# Sobolev escape from a Gd XIX plume: comments on a line that is not alone

## The model

A uniform spherical plume of radius $R$ expands homologously, $\mathbf v=g\,\mathbf r$, with edge speed $V=gR$. Its Gd XIX ions emit and absorb near 6.7 nm. Assumed parameters are $R=$ 100 µm, $V=$ 100 km/s and an ion temperature $k_BT=$ 100 eV. They give $g=$ 1.00 × 10⁹ s$^{-1}$.

The transition array is modelled as a comb of equal lines. Neighbours are separated by an assumed velocity interval $u=$ 5 km/s, which means a frequency interval $u/\lambda$. Each line has an assumed absorption oscillator strength $f=$ 0.1 and its own lower level with an assumed population density $n_l=$ 5 × 10¹⁶ cm$^{-3}$. The comb continues past the ends of every frequency range considered below, and one value of $\lambda$ serves for all its lines.

Stimulated emission is neglected, as are terms of relative order $V/c$. The plume is therefore frozen while a photon crosses it: in the crossing time $R/c$ it expands by a fraction $gR/c=V/c$. The emission profile of each line equals its absorption profile.

The quantity sought is $P$, the probability that a photon emitted at the centre leaves the plume without being absorbed by any line of the array.

## Wrong attempt: the array as a set of isolated lines

**The answer reached in this section is wrong.** The quoted lines are the attempt, and the comments supply its missing steps.

> **Line 1.** Along every ray the photon shifts to the red at the same rate.

*Comment.* Let $\mathbf n$ be the direction of flight and $s$ the path length. The flow velocity along the ray is $\mathbf n\cdot g(\mathbf r_0+s\mathbf n)=\mathbf n\cdot g\mathbf r_0+gs$. Its derivative is $g$ for every starting point and direction, so no average over angles remains to be done. Measure the frequency $\nu'$ seen by the local ions as a velocity, $w=\lambda(\nu'-\nu_0)$, where $\nu_0=c/\lambda$ is the line centre. Then
$$\frac{dw}{ds}=-g .$$

> **Line 2.** One complete crossing of a line costs the optical depth
> $$t=\frac{\pi e^2}{mc}\,\frac{f\lambda n_l}{g}\quad\text{(Gaussian units)}.$$

*Comment.* The absorption coefficient is $(\pi e^2/mc)\,f n_l\,\phi_\nu$, with $\phi_\nu$ normalised over frequency. Let $\phi(w)$ be the same profile normalised over $w$, so that $\phi_\nu=\lambda\phi$. With $ds=|dw|/g$, a path element costs $d\tau=t\,\phi(w)\,|dw|$. The integral of $\phi$ over the line is 1, and the thermal width drops out. In SI units the prefactor $\pi e^2/(mc)$ becomes $e^2/(4\varepsilon_0mc)$. The model gives $t=$ 0.0889.

> **Line 3.** A photon escapes from its own line with probability
> $$\beta(t)=\frac{1-e^{-t}}{t}.$$

*Comment.* A photon emitted at $w$ has the part of the profile to the red of $w$ still ahead of it. Call that part $y=\int_{-\infty}^{w}\phi\,dw'$. The photon survives with probability $e^{-ty}$. Emission is distributed as $\phi(w)\,dw=dy$, so $y$ is uniformly distributed between 0 and 1:
$$\beta=\int_0^1e^{-ty}\,dy=\frac{1-e^{-t}}{t}.$$
The shape of the profile has dropped out as well. The premise is that the plume is large enough for the photon to shift out of the line before it reaches the edge. For a Gaussian profile the width parameter is $b=\sqrt{2k_BT/m_{\rm ion}}=$ 11.1 km/s, and the available shift is $V/b=$ 9.03 widths.

> **Line 4.** Every line of the array has the same $t$, so the array has the same escape probability as each of its lines: $P=\beta(t)=$ 0.957.

This is the wrong answer. It says that a fraction 0.0432 of the photons emitted at the centre is absorbed on the way out.

## The symptom: a plume brighter than its source function

*Comment on what Line 4 implies for the emerging light.* Give all lines one uniform source function $S$, and look along a diameter with nothing entering at the far side. At a fixed observed frequency, the ray comes into resonance with successive lines at points a distance $u/g=$ 5 µm apart. The radius holds $M$ such points and the diameter twice as many, $N$, where
$$M=\frac{V}{u}=\;$$ 20.

An isolated resonance zone emits $S(1-e^{-t})=S\,t\,\beta(t)$. If light from each zone passes freely through all the others, as Line 4 supposes, the contributions add up to
$$\frac{I}{S}=N\,(1-e^{-t})=\;$$ 3.40.

The transfer equation forbids this value. With $dI/d\tau=S-I$ and $I=0$ at the far side, the solution is $I=S(1-e^{-\tau})$, which is below $S$ for every finite $\tau$. The isolated-line sum exceeds that bound, so absorption is missing from it.

## The faulty line

Line 4 is at fault. Lines 1 to 3 hold under their premises, but $\beta$ answers a narrower question: does the photon get out of *its own line*? Line 4 reads this as getting out of *the plume*.

Line 1 already contains the objection. The red shift that carries the photon out of its own line continues at the same rate and carries it into the next line to the red. Between the centre and the edge, the photon shifts by the whole of $V$, which is $M$ line spacings.

## The mended derivation

> **Line 4, mended.** The photon must survive the summed profile of all lines over the whole shift $V$.

*Comment: the sum.* Absorption coefficients add, so the profile in Line 2 is replaced by
$$\Psi(w)=\sum_k\phi(w-ku).$$
This function has period $u$. Its integral over one period is 1, because the pieces that the shifted profiles contribute to one period together make up one complete profile.

*Comment: the optical depth.* A photon that starts at $w_0$ ends at $w_0-V$. Since $V=Mu$ with whole $M$, it covers exactly $M$ periods:
$$\tau=t\int_{w_0-V}^{w_0}\Psi(w)\,dw=Mt .$$
The result is independent of $w_0$. Averaging over the emission profile therefore changes nothing, and
$$\boxed{P=e^{-Mt}}$$

*Comment: where has $\beta$ gone?* Take lines so narrow that they do not overlap. The photon first crosses the remaining part $y$ of its own line, then $M-1$ complete lines. Its shift ends inside one further line, at the same relative position from which it started, so it has crossed the part $1-y$ of that line. The two parts add up to one complete line, and the total is again $Mt$.

*Comment: overlap.* The derivation nowhere asks whether the lines overlap. In this model they do, since $u$ is smaller than $b$. The thermal width cancels from $P$ just as it cancels from $\beta$, but its cancellation does not make the lines independent of one another.

*Comment: a shift that is not a whole number of spacings.* Let $M_0$ be the whole part of $V/u$. Because $\Psi$ is nowhere negative, the optical depth lies between $M_0t$ and $(M_0+1)t$.

*Comment: the symptom is cured.* Along the diameter the shift is twice $V$, so $\tau=Nt$ and
$$\frac{I}{S}=1-e^{-Nt}=\;$$ 0.971.

For separated zones the same result follows from the faulty sum once each contribution is weakened by the zones in front of it:
$$\sum_{j=0}^{N-1}(1-e^{-t})\,e^{-jt}=1-e^{-Nt}.$$

## The size of the error

| Quantity | Isolated lines (wrong) | Mutual absorption included |
|---|---|---|
| Optical depth assigned to the photon's route | at most $t=$ 0.0889 | $Mt=$ 1.78 |
| Escape probability from the centre | 0.957 | 0.169 |
| Intensity along a diameter, $I/S$ | 3.40 | 0.971 |

The wrong attempt overestimates the escape probability from the centre by a factor of 5.66. It overestimates the intensity along the diameter by a factor of 3.50. Both factors belong to the model with its assumed line strength, spacing and populations.

The true escape probability falls steeply at populations where the isolated-line formula still stays close to 1. Both are plotted against the population density $n_l$ of each lower level, with $\lambda=$ 6.7 nm, $R=$ 100 µm, $V=$ 100 km/s, $u=$ 5 km/s and $f=$ 0.1 held fixed. The vertical line marks the model's value, $n_l=$ 5 × 10¹⁶ cm$^{-3}$.

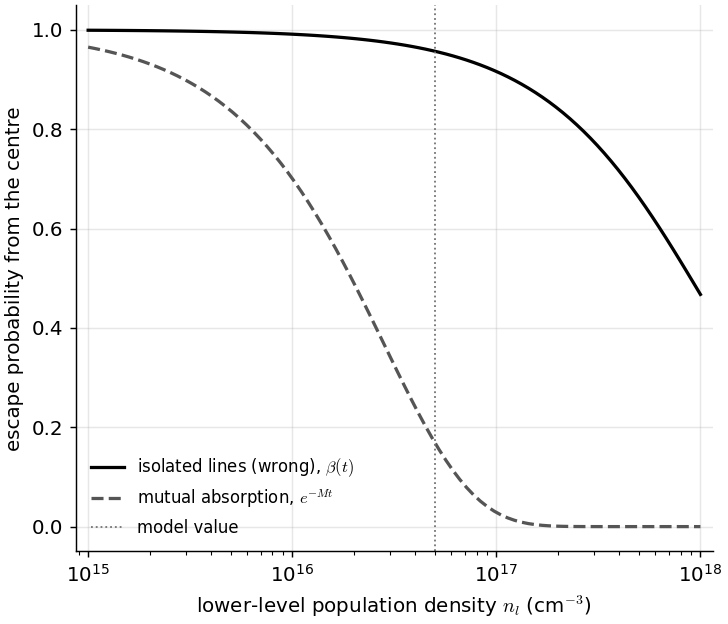

## Two consequences for the margin

*Comment: faster expansion does not open the array.* Insert $M=gR/u$ and the expression for $t$:
$$Mt=\frac{\pi e^2}{mc}\,\frac{f\lambda n_lR}{u}.$$
The velocity gradient has cancelled. Double $V$ at fixed $R$ and $n_l$: each line becomes half as thick, but the photon meets twice as many of them. The escape probability stays at 0.169, whereas the isolated-line formula rises from 0.957 to 0.978.

*Comment: a test for using $\beta$.* Let $q$ be the largest optical depth that the *other* lines can add along the photon's route, over all its possible starting frequencies. Each survival probability in Line 3 is then multiplied by a factor between $e^{-q}$ and 1, so
$$\beta(t)\,e^{-q}\le P\le\beta(t).$$
The isolated-line formula is justified when $q\ll1$. A small $t$ is not enough. In the comb the photon's own line supplies at most $t$ of the total $Mt$, so the other lines add at least $(M-1)t=$ 1.69, and the test fails.